\section*{Worst-case guarantee for greedy mask assignment: four contacts on two masks}

\subsection*{Problem}

Four contact holes of one layer have their centres at the corners of a square of side $a=40\,\mathrm{nm}$. They are numbered 1, 2, 3, 4 in order around the square, so that 1--3 and 2--4 are the diagonals. The layer is divided between two masks, A and B. Two contacts form a \emph{conflict pair} if their centre-to-centre distance is less than $d=64\,\mathrm{nm}$; a distance equal to $d$ is allowed. A conflict pair is \emph{resolved} if its contacts lie on different masks and \emph{unresolved} if they share a mask.

The greedy rule takes the contacts one at a time. Each goes to the mask that holds the fewest already placed contacts in conflict with it, and stays there. A tie is decided in favour of A.

\begin{enumerate}
\item[(a)] Find the number $m$ of conflict pairs and the upper limit that the greedy rule guarantees for the number $U$ of unresolved pairs.
\item[(b)] Carry out the rule in the order 1, 2, 3, 4. Find $U$ and the amount by which each unresolved pair falls short of the distance $d$.
\item[(c)] Decide whether another assignment to two masks leaves fewer pairs unresolved, and whether the order of placement matters.
\item[(d)] With $d$ fixed, find the smallest side of the square for which two masks resolve every conflict pair.
\end{enumerate}

\subsection*{Results}

\begin{enumerate}
\item[(a)] $m=6$, and the guarantee is $U\le 3$.
\item[(b)] Mask A receives contacts 1 and 3, mask B receives 2 and 4. Two pairs, the diagonals, stay unresolved, each short by $7.43\,\mathrm{nm}$.
\item[(c)] No assignment to two masks leaves fewer than two pairs unresolved. The greedy rule reaches $U=2$ in every order, but the order can change the shortfall.
\item[(d)] The smallest side is $d/\sqrt2=45.3\,\mathrm{nm}$.
\end{enumerate}

The guarantee in (a) is a case of a general statement. For any finite layout with $m$ conflict pairs and $k\ge 1$ masks, the greedy rule gives
\begin{equation}
U\le\sum_{i=1}^{n}\left\lfloor\frac{b_i}{k}\right\rfloor\le\frac{m}{k},
\label{eq:bound}
\end{equation}
where $n$ is the number of features and $b_i$ is the number of features placed before the $i$-th one and in conflict with it. The value $m/k$ is also the mean number of unresolved pairs when every feature is put on a mask independently and with equal probabilities. The average is taken over assignments of one fixed layout; the greedy bound itself involves no chance.

\subsection*{Proof of the guarantee}

Let $b_{i,c}$ be the number of features on mask $c$ that conflict with the $i$-th feature at the moment when it is placed. Each earlier feature lies on one mask, so
\begin{equation}
\sum_{c=1}^{k} b_{i,c}=b_i .
\end{equation}
The rule selects the smallest of these $k$ numbers, $g_i=\min_c b_{i,c}$. Since none of the terms is smaller than $g_i$, their sum satisfies $k\,g_i\le b_i$. The number $g_i$ is an integer, hence
\begin{equation}
g_i\le\left\lfloor\frac{b_i}{k}\right\rfloor .
\label{eq:step}
\end{equation}
Every conflict pair is counted once, when the later of its two features is placed. Because placed features are not moved, the same holds for every unresolved pair. Therefore
\begin{equation}
\sum_{i=1}^{n} b_i=m,\qquad \sum_{i=1}^{n} g_i=U .
\end{equation}
Summing (\ref{eq:step}) over $i$ and using $\lfloor b_i/k\rfloor\le b_i/k$ gives (\ref{eq:bound}).

For the random assignment, two given features both fall on mask $c$ with probability $1/k^2$. The probability that they share any mask is
\begin{equation}
\sum_{c=1}^{k}\frac{1}{k^2}=\frac1k .
\end{equation}
The mean of a sum is the sum of the means, so the $m$ conflict pairs contribute $m/k$ unresolved pairs on average.

\subsection*{Solution with numbers}

\paragraph{(a) Conflict pairs and guarantee.}
The four sides of the square have length $a=40\,\mathrm{nm}$, and the two diagonals have length
\begin{equation}
\sqrt{a^2+a^2}=\sqrt2\,a=\sqrt2\times 40\,\mathrm{nm}=56.6\,\mathrm{nm}.
\end{equation}
Both lengths are less than $d=64\,\mathrm{nm}$. All pairs therefore conflict, and their number is $m=4+2=6$. With $k=2$, the outer bound in (\ref{eq:bound}) is
\begin{equation}
U\le\frac{m}{k}=\frac{6}{2}=3 .
\end{equation}

\paragraph{(b) Greedy assignment.}
The steps are as follows. The second and third columns count the earlier contacts in conflict with the new one on each mask.

\begin{center}
\begin{tabular}{ccccc}
\hline
Contact & On A & On B & Chosen mask & New unresolved pair\\
\hline
1 & 0 & 0 & A & none\\
2 & 1 & 0 & B & none\\
3 & 1 & 1 & A & 1--3\\
4 & 2 & 1 & B & 2--4\\
\hline
\end{tabular}
\end{center}

Hence $U=0+0+1+1=2$. Both unresolved pairs are diagonals, and each falls short of the required distance by
\begin{equation}
d-\sqrt2\,a=64\,\mathrm{nm}-56.6\,\mathrm{nm}=7.43\,\mathrm{nm}.
\end{equation}

\paragraph{(c) Other assignments and other orders.}
Let $p$ contacts lie on A and $4-p$ on B. Every two contacts on one mask form an unresolved pair, so
\begin{equation}
U(p)=\frac{p(p-1)}{2}+\frac{(4-p)(3-p)}{2}=(p-2)^2+2\ge 2 .
\label{eq:split}
\end{equation}
No assignment does better than two unresolved pairs, and equality requires two contacts on each mask.

In any order of placement the $i$-th contact conflicts with all $i-1$ earlier ones, so $b_i=i-1$. The inner bound in (\ref{eq:bound}) becomes
\begin{equation}
U\le\left\lfloor\frac02\right\rfloor+\left\lfloor\frac12\right\rfloor+\left\lfloor\frac22\right\rfloor+\left\lfloor\frac32\right\rfloor=2 .
\end{equation}
Together with (\ref{eq:split}) this gives $U=2$ for every order.

The shortfall can still change. In the order 1, 3, 2, 4 the rule puts 1 on A and 3 on B. Contact 2 meets a tie and goes to A; contact 4 then finds two conflicts on A and one on B, and goes to B. The unresolved pairs are now the sides 1--2 and 3--4, each short by
\begin{equation}
d-a=64\,\mathrm{nm}-40\,\mathrm{nm}=24\,\mathrm{nm}.
\end{equation}
The rule counts conflicts and gives no weight to distance, so it does not distinguish these two outcomes.

\paragraph{(d) Smallest side for two masks.}
Let the side be $s$. If $\sqrt2\,s<d$, then $s<d$ as well, all six pairs conflict, and (\ref{eq:split}) leaves at least two of them unresolved. If $\sqrt2\,s\ge d$, the diagonals are allowed on one mask. Contacts 1 and 3 on A and 2 and 4 on B then resolve every conflict pair, because the sides join contacts on different masks. The smallest side is thus
\begin{equation}
s_{\min}=\frac{d}{\sqrt2}=\frac{64\,\mathrm{nm}}{\sqrt2}=45.3\,\mathrm{nm},
\end{equation}
which is $5.25\,\mathrm{nm}$ more than the given side.

The diagonals reach the required distance at $s_{\min}$, while the sides are still too short there and reach it only at $s=d$. The figure shows both distances against the side $s$ of the square, with $d=64\,\mathrm{nm}$ held fixed. At the given side $a$, the gaps between the two lines and the level $d$ are the shortfalls found in (b) and (c).

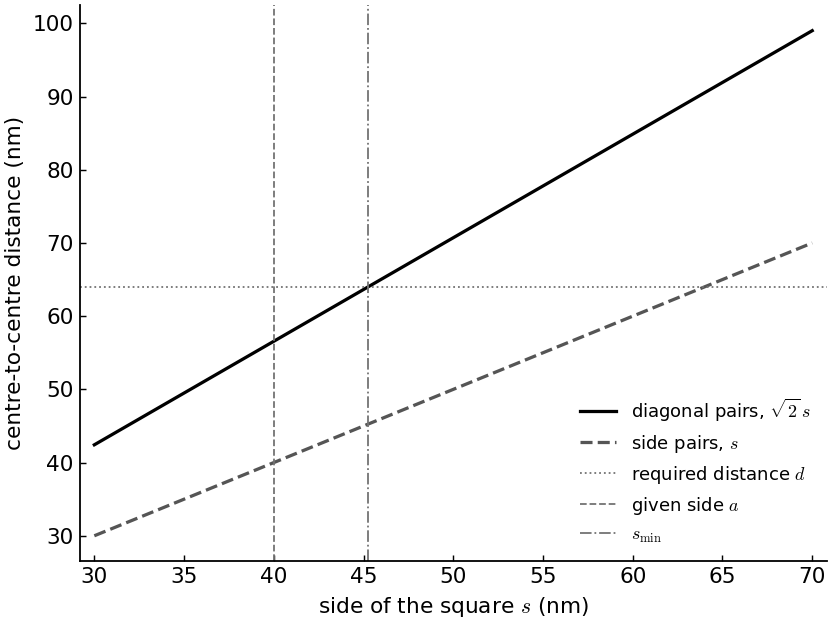

